\textbf{Lecturer:} Here is the problem. A two-grid source accelerates singly charged Ar$^+$ ions, of mass $m=39.95$ amu and charge $e$, through a voltage $V=500$ V across a planar gap $d=1$ mm. The second grid is thin and has a round hole of radius $a=0.05$ mm. An ion travelling parallel to the axis reaches the hole at radius $r=0.04$ mm. The wafer lies parallel to the grid, a distance $L=100$ mm behind it. Find the focal length of the hole, the exit angle of the ion and its landing radius, first for vanishing current and then at the Child limit. Find also the current density at that limit and the energy of the ion's radial motion.

These are the premises. The ions start at rest from a flat plasma boundary in the plane of the first grid. They meet no collisions. Behind the second grid there is no net charge and, away from the hole, no field. We work to leading order in $a/d$ and for small angles.

\textbf{Student:} I object already. The field in the gap points along the axis. What could push an ion sideways?

\textbf{Lecturer:} The end of that field. Let $z$ run from the plasma boundary to the hole at $z=d$, and let $F$ be the field that the undisturbed planar gap has at $z=d$. Draw a cylinder of radius $r<a$ around the axis, from $z=d-\ell$ to $z=d+\ell$, with $a\ll\ell\ll d$. Field lines enter through the upstream lid, and none leave through the downstream lid. Take vanishing current first, so that the cylinder holds no charge. Gauss's law then gives
\begin{equation}
2\pi r\int E_r\,dz-F\,\pi r^2=0,
\qquad
\int E_r\,dz=\frac{rF}{2}.
\end{equation}
The radial field points outward, so the hole spreads the beam.

\textbf{Student:} At the Child limit the cylinder does contain ions. You have dropped their charge.

\textbf{Lecturer:} Then put it back. Let the charge density $\rho$ in front of the hole be that of the planar gap. There $dE_z/dz=\rho/\varepsilon_0$, so the field at the upstream lid is
\begin{equation}
E_z(d-\ell)=F-\int_{d-\ell}^{d}\frac{\rho}{\varepsilon_0}\,dz .
\end{equation}
Gauss's law now reads
\begin{equation}
2\pi r\int E_r\,dz-\pi r^2E_z(d-\ell)
=\pi r^2\int_{d-\ell}^{d}\frac{\rho}{\varepsilon_0}\,dz .
\end{equation}
The enclosed charge supplies what the lid field lacks, and the integral of $E_r$ is again $rF/2$.

\textbf{Student:} Fine. How does that become an angle?

\textbf{Lecturer:} To leading order in $\ell/d$, the ion crosses the cylinder at constant radius and at the speed $v$ given by $mv^2/2=eV$. Its radial momentum is
\begin{equation}
p_r=e\int E_r\,dt=\frac{e}{v}\int E_r\,dz=\frac{erF}{2v},
\end{equation}
and its angle to the axis is
\begin{equation}
\theta=\frac{p_r}{mv}=\frac{erF}{2mv^2}=\frac{r}{4}\,\frac{F}{V}.
\end{equation}
Count a focal length as positive for a converging lens. A parallel ray then leaves at $\theta=-r/f$, so
\begin{equation}
f=-4\,\frac{V}{F}.
\end{equation}

\textbf{Student:} And $F$ is $V/d$, so $f=-4d$. Why ask for both cases? The voltage and the gap are the same in both.

\textbf{Lecturer:} The average field is the same. The lens depends on the field at the hole. For vanishing current the field is uniform, and you are right:
\begin{equation}
F_0=\frac{V}{d}=\frac{500\ \mathrm{V}}{1\ \mathrm{mm}}
=500\ \mathrm{V/mm},
\qquad f_0=-4\,\frac{V}{F_0}=-4\ \mathrm{mm}.
\end{equation}
At the Child limit, the ion charge reduces the field at the plasma boundary to zero. Let $U(z)$ be the potential drop from the boundary to $z$, so that $E_z=dU/dz$. With current density $J$ and ion speed $\sqrt{2eU/m}$, Poisson's equation is
\begin{equation}
\frac{d^2U}{dz^2}=\frac{J}{\varepsilon_0}\sqrt{\frac{m}{2eU}} .
\end{equation}
Multiply by $dU/dz$ and integrate from the boundary, where $U$ and $dU/dz$ both vanish:
\begin{equation}
\left(\frac{dU}{dz}\right)^2=K^2U^{1/2},
\qquad
K^2=4\,\frac{J}{\varepsilon_0}\sqrt{\frac{m}{2e}} .
\end{equation}
Separate the variables and integrate once more:
\begin{equation}
\frac43U^{3/4}=Kz,
\qquad
U=V\left(\frac{z}{d}\right)^{4/3}.
\end{equation}
The slope at $z=d$ is the field we need:
\begin{equation}
F_C=\frac{4}{3}\,\frac{V}{d}
=\frac{4(500\ \mathrm{V})}{3(1\ \mathrm{mm})}
=667\ \mathrm{V/mm}.
\end{equation}
The focal length follows:
\begin{equation}
f_C=-4\,\frac{V}{F_C}=-3d=-3\ \mathrm{mm}.
\end{equation}

\textbf{Student:} So space charge makes the lens stronger, although it weakens the field where the ions start.

\textbf{Lecturer:} Both follow from the fixed voltage. The field must still integrate to $V$ over the gap. It starts at zero and rises towards the hole, so it ends above its average. Now calculate the angles.

Compared with the uniform field for vanishing current, the field at the Child limit is weaker near the plasma boundary and stronger at the hole. The plot shows both fields $E_z(z)$ of the undisturbed planar gap, for $V=500$ V and $d=1$ mm. The area under each curve is the same voltage $V$, but the lens depends only on the values at the right-hand edge, $F_0=500$ V/mm and $F_C=667$ V/mm.

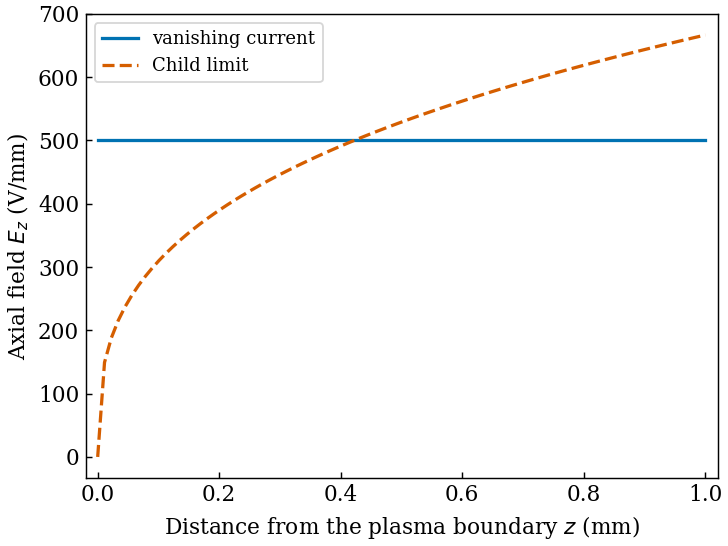

\textbf{Student:} For vanishing current,
\begin{equation}
\theta_0=\frac{r}{4d}
=\frac{0.04\ \mathrm{mm}}{4(1\ \mathrm{mm})}
=10\ \mathrm{mrad}=0.573^\circ ,
\end{equation}
and at the Child limit,
\begin{equation}
\theta_C=\frac{r}{3d}
=\frac{0.04\ \mathrm{mm}}{3(1\ \mathrm{mm})}
=13.3\ \mathrm{mrad}=0.764^\circ .
\end{equation}
But neither the voltage nor the mass appears. Surely a faster ion is harder to deflect?

\textbf{Lecturer:} At fixed $F$ it is, because $\theta=(r/4)(F/V)$. Here $F$ grows in proportion to $V$, and the two effects cancel. The mass cancels because $mv^2$ is fixed by the voltage. Both return in the current density. Solve $K=(4/3)\,V^{3/4}/d$ for $J$:
\begin{equation}
J=\frac49\,\varepsilon_0\sqrt{\frac{2e}{m}}\,\frac{V^{3/2}}{d^2}
=\frac{4\varepsilon_0Vv}{9d^2},
\qquad
v=\sqrt{\frac{2e}{m}\,V}=49.1\ \mathrm{km/s}.
\end{equation}
With the data inserted,
\begin{equation}
J=\frac{4\varepsilon_0(500\ \mathrm{V})(49.1\ \mathrm{km/s})}
{9(1\ \mathrm{mm})^2}
=96.7\ \mathrm{A/m^2}.
\end{equation}
If you raise $V$ and stay at the Child limit, $J$ grows as $V^{3/2}$ while the exit angle stays at $r/(3d)$.

\textbf{Student:} Then the wafer. Behind the hole the path is straight, so the landing radius is $R=r+L\theta$:
\begin{align}
R_0&=0.04\ \mathrm{mm}+(100\ \mathrm{mm})(0.0100)=1.04\ \mathrm{mm},\\
R_C&=0.04\ \mathrm{mm}+(100\ \mathrm{mm})(0.0133)=1.37\ \mathrm{mm}.
\end{align}
The wafer is parallel to the grid, so $\theta$ is also the angle of incidence from its normal. Has the hole changed the impact energy?

\textbf{Lecturer:} No. The field is electrostatic, so the total kinetic energy is $eV=500$ eV in both cases. The hole turns part of it into radial motion:
\begin{equation}
W_r=\frac{1}{2}\,\frac{p_r^2}{m}=eV\,\theta^2 .
\end{equation}
This gives $0.0500$ eV for vanishing current and $0.0889$ eV at the Child limit.

\textbf{Student:} One last doubt. What does a negative focal length mean if no ray ever crosses the axis?

\textbf{Lecturer:} Extend the outgoing ray backwards. It meets the axis at $z=d+f$. At the Child limit this is $z=d+f_C=-2d=-2$ mm, upstream of the plasma boundary. That point does not depend on $r$, so all the initially parallel rays seem to come from it.